Dear colleague,

You asked which programmed bias your overlay target should carry on the warped three-dimensional NAND wafers. For two pads with biases $+d$ and $-d$, grating period $P$ and overlay $e$, define

$$\theta=\frac{2\pi e}{P},\qquad \delta=\frac{2\pi d}{P}.$$

For $0<|\theta|<\pi/4$, the bias that gives the least noise in the overlay satisfies

$$\cos 2\delta=\tan\!\left(\frac{\pi}{4}-|\theta|\right).$$

Here is the derivation, followed by the numbers for your target.

## What I assume

1. The overlay $e$ is the displacement of the upper grating relative to the lower one, positive along a fixed axis. The design adds a shift $+d$ on one pad and $-d$ on the other, so the total shifts are $e+d$ and $e-d$.

2. The signal of a pad is the intensity of the $+1$ diffraction order minus that of the $-1$ order, divided by a fixed reference intensity. It follows the first harmonic of the total shift:
$$A_\pm=\kappa\sin(\theta\pm\delta).$$
The amplitude $\kappa\neq0$ is unknown, equal on the two pads and independent of $d$.

3. The readings are $R_\pm=A_\pm+n_\pm$. The errors $n_+$ and $n_-$ are independent, with mean zero and the same variance $s^2$, which does not depend on $d$ or $e$.

4. The noise is treated to first order in $n_\pm$. Below, $\mathrm{var}(\theta)$ means the variance of the estimate of $\theta$ to this order.

5. The bias lies in $0<d<P/4$, so that $0<\delta<\pi/2$. Then $\sin\delta$, $\cos\delta$ and $\sin2\delta$ are all positive.

## From two readings to the overlay

Take the sum and the difference of the two noise-free signals. The addition theorem for the sine gives

$$S=A_++A_-=2\kappa\sin\theta\cos\delta,\qquad D=A_+-A_-=2\kappa\cos\theta\sin\delta.$$

Since $|\theta|<\pi/4$, we have $\cos\theta>0$ and hence $D\neq0$. The unknown amplitude cancels in the ratio:

$$\frac{S}{D}=\frac{\tan\theta}{\tan\delta}
\quad\Longrightarrow\quad
\theta=\arctan\!\left(\tan\delta\,\frac{S}{D}\right).$$

The arctangent returns the right branch because $|\theta|<\pi/2$. With real readings you put $R_++R_-$ and $R_+-R_-$ in place of $S$ and $D$.

## How the noise enters

The errors of the sum and the difference are

$$n_S=n_++n_-,\qquad n_D=n_+-n_-.$$

Each has twice the variance of a single reading, because the errors of the two pads are independent. Their covariance is $\langle n_+^2\rangle-\langle n_-^2\rangle=s^2-s^2=0$, so no cross term will appear in the variance.

Write $T=\tan\delta\,S/D=\tan\theta$. The derivative of $\arctan T$ is $1/(1+T^2)=\cos^2\theta$. To first order, the error $\eta$ of the estimate is therefore

$$\eta=\cos^2\theta\,\tan\delta\left(\frac{n_S}{D}-\frac{S\,n_D}{D^2}\right).$$

Now insert $S$ and $D$. The two coefficients become

$$\cos^2\theta\,\frac{\tan\delta}{D}=\frac{\cos\theta}{2\kappa\cos\delta},
\qquad
\cos^2\theta\,\frac{\tan\delta\,S}{D^2}=\frac{\sin\theta}{2\kappa\sin\delta}.$$

Hence

$$\eta=\frac{1}{2\kappa}\left(\frac{\cos\theta}{\cos\delta}\,n_S-\frac{\sin\theta}{\sin\delta}\,n_D\right).$$

Squaring and averaging, with zero covariance and twice the variance $s^2$ for each of $n_S$ and $n_D$, gives

$$\mathrm{var}(\theta)=\frac{s^2}{2\kappa^2}\left(\frac{\cos^2\theta}{\cos^2\delta}+\frac{\sin^2\theta}{\sin^2\delta}\right).\tag{1}$$

The first term is the noise of the sum and grows with the bias. The second is the noise of the difference and falls with the bias. The best bias balances the two.

To put this in terms of double angles, bring the bracket to a common denominator. Its numerator is

$$\cos^2\theta\sin^2\delta+\sin^2\theta\cos^2\delta
=\tfrac14\big[(1+\cos2\theta)(1-\cos2\delta)+(1-\cos2\theta)(1+\cos2\delta)\big]$$

$$=\tfrac12\,(1-\cos2\theta\cos2\delta),$$

and its denominator is $\sin^2\delta\cos^2\delta=\tfrac14\sin^22\delta$. Therefore

$$\mathrm{var}(\theta)=\frac{s^2}{\kappa^2}\,\frac{1-\cos2\theta\cos2\delta}{\sin^22\delta}.\tag{2}$$

## The best bias

Equation (1) lets us find the minimum by completing a square. Set $u=\tan^2\delta$, which runs over all positive numbers as $\delta$ runs from $0$ to $\pi/2$. With $1/\cos^2\delta=1+u$ and $1/\sin^2\delta=1+1/u$, the bracket in (1) is

$$1+u\cos^2\theta+\frac{\sin^2\theta}{u}
=1+\sin2|\theta|+\left(\sqrt u\,\cos\theta-\frac{|\sin\theta|}{\sqrt u}\right)^2.$$

The cross term of the square is $-2\cos\theta\,|\sin\theta|=-\sin2|\theta|$, which the term in front restores. The square is never negative, and it vanishes at one value of $u$, namely $u=\tan|\theta|$. So this is the global minimum over the allowed biases:

$$\tan^2\delta_*=\tan|\theta|.\tag{3}$$

To reach the form quoted at the start, use $\cos2\delta=(1-\tan^2\delta)/(1+\tan^2\delta)$:

$$\cos2\delta_*=\frac{1-\tan|\theta|}{1+\tan|\theta|}=\tan\!\left(\frac{\pi}{4}-|\theta|\right).$$

The last step is the subtraction theorem for the tangent with $\tan(\pi/4)=1$. Since $2\delta_*$ lies between $0$ and $\pi$, the arccosine gives the bias as a length:

$$d_*=\frac{P}{4\pi}\arccos\!\left[\tan\!\left(\frac{\pi}{4}-\frac{2\pi|e|}{P}\right)\right],\qquad 0<|e|<\frac P8.\tag{4}$$

The variance at this bias is what remains when the square is zero:

$$\mathrm{var}_{\min}(\theta)=\frac{s^2}{2\kappa^2}\,(1+\sin2|\theta|).\tag{5}$$

Two consequences help with the layout. First, $0<\tan|\theta|<1$, so $\tan\delta_*=\sqrt{\tan|\theta|}>\tan|\theta|$. The best bias is larger than the overlay, and the two pads have total shifts of opposite sign.

Second, you can read off the price of a different bias. Let $r=\tan\delta/\tan\delta_*$. Then both terms in the square contain the factor $\sqrt{|\sin\theta|\cos\theta}$, and

$$\mathrm{var}(\theta)-\mathrm{var}_{\min}(\theta)=\frac{s^2}{4\kappa^2}\,\sin2|\theta|\left(r-\frac1r\right)^2.$$

Missing the best $\tan\delta$ by a given factor costs the same in either direction.

At $\theta=0$ the situation changes. Equation (2) reduces to $\mathrm{var}(\theta)=s^2/[\kappa^2(1+\cos2\delta)]$, which falls towards $s^2/(2\kappa^2)$ as $\delta\to0$. The value $\delta=0$ itself is excluded, because there $D=0$ and the amplitude cannot be eliminated. A best bias in the open interval therefore requires $\theta\neq0$.

## One mask, many overlays

The bias is fixed on the mask, whereas the overlay varies over a warped wafer. Suppose you know a bound $|\theta|\le\theta_m$ with $0<\theta_m<\pi/4$. Choose $\delta_*$ for $\theta_m$.

At this bias $\cos2\delta_*>0$, so the numerator $1-\cos2\theta\cos2\delta_*$ in (2) grows with $|\theta|$. The largest variance in the range thus occurs at $|\theta|=\theta_m$, where it equals (5). Any other bias has a larger variance at $\theta_m$, so its largest variance over the range is larger too. The bias computed for the largest overlay is therefore the one that makes the worst variance on the wafer as small as possible. The sign of the overlay does not matter, since (2) is even in $\theta$.

## Your target

The period is $P=1000$ nm, and I take the 40 nm overlay as the largest magnitude on the wafer, with either sign. For the signal I use a model with assumed amplitude $\kappa=0.2$ and assumed noise $s=0.001$ per reading. The bias in (4) depends on neither of these two; the standard deviations below do.

The overlay angle is $\theta_m=2\pi e/P=0.251$ rad. Then

$$\cos2\delta_*=\tan\!\left(\frac\pi4-\theta_m\right)=0.591,\qquad \delta_*=0.469\ \text{rad},$$

and the bias to put on the mask is

$$d_*=74.6\ \text{nm}.$$

Because $e=P\theta/(2\pi)$, the standard deviation of the overlay is $\sigma_e=(P/2\pi)\sqrt{\mathrm{var}(\theta)}$. At an overlay of 40 nm, equation (2) gives:

| Bias $d$ (nm) | Choice | $\sigma_e$ (nm) |
|---:|:---|---:|
| 20 | small trial bias | 1.24 |
| 74.6 | best bias $d_*$ | 0.685 |
| 125 | $P/8$ | 0.796 |

Moving from $P/8$ to the best bias lowers the standard deviation by 13.9 percent. Where the overlay passes through zero on the same wafer, the target with bias $d_*$ has $\sigma_e=0.631$ nm, below its value at the largest overlay.

The bias $d$ is varied in the figure, which shows $\sigma_e$ from equation (2) for overlays of 40 nm, 20 nm and zero, with $P=1000$ nm, $\kappa=0.2$ and $s=0.001$ held fixed. The curve for the largest overlay has its minimum at the marked bias $d_*$, and there the smaller overlays have less noise. All three curves meet at $d=P/8$, where the noise does not depend on the overlay.

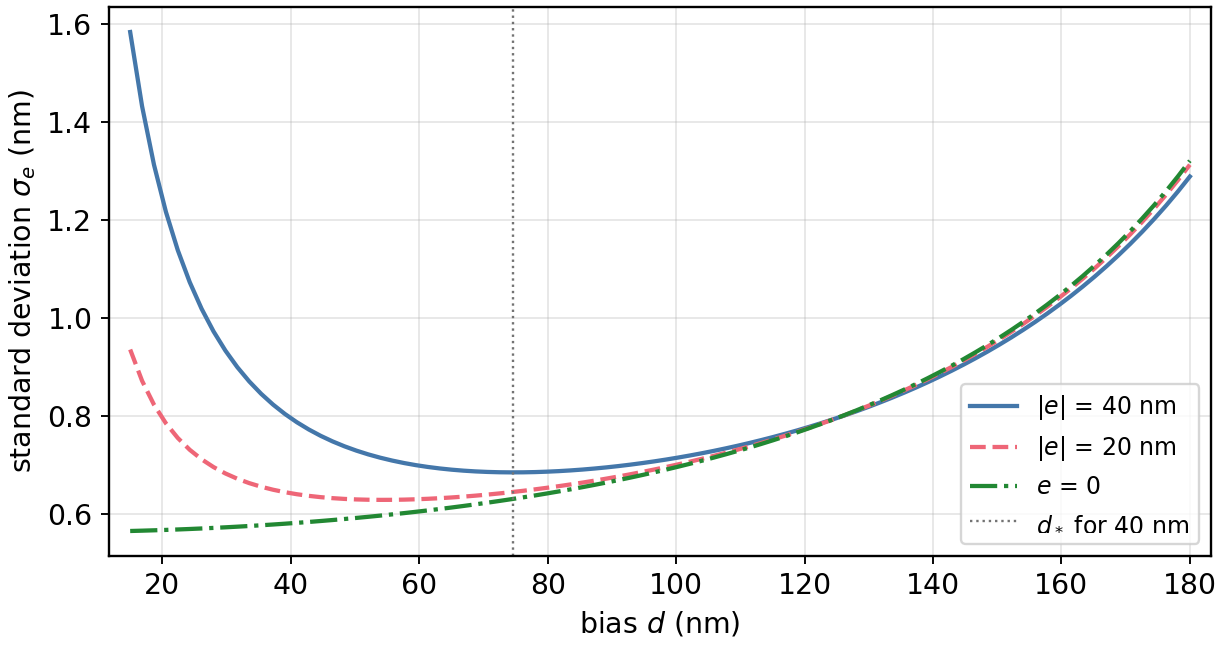

You can check the first-order treatment of the noise with the arctangent formula itself. Let each error be $+s$ or $-s$ with equal probability, which has mean zero and variance $s^2$. The four equally likely pairs of readings at bias $d_*$ give a root-mean-square overlay error of 0.685 nm, against 0.685 nm from equation (5). The two agree within a relative difference of 0.001, so for this target you can set the bias to 74.6 nm and use (5) for its worst overlay noise.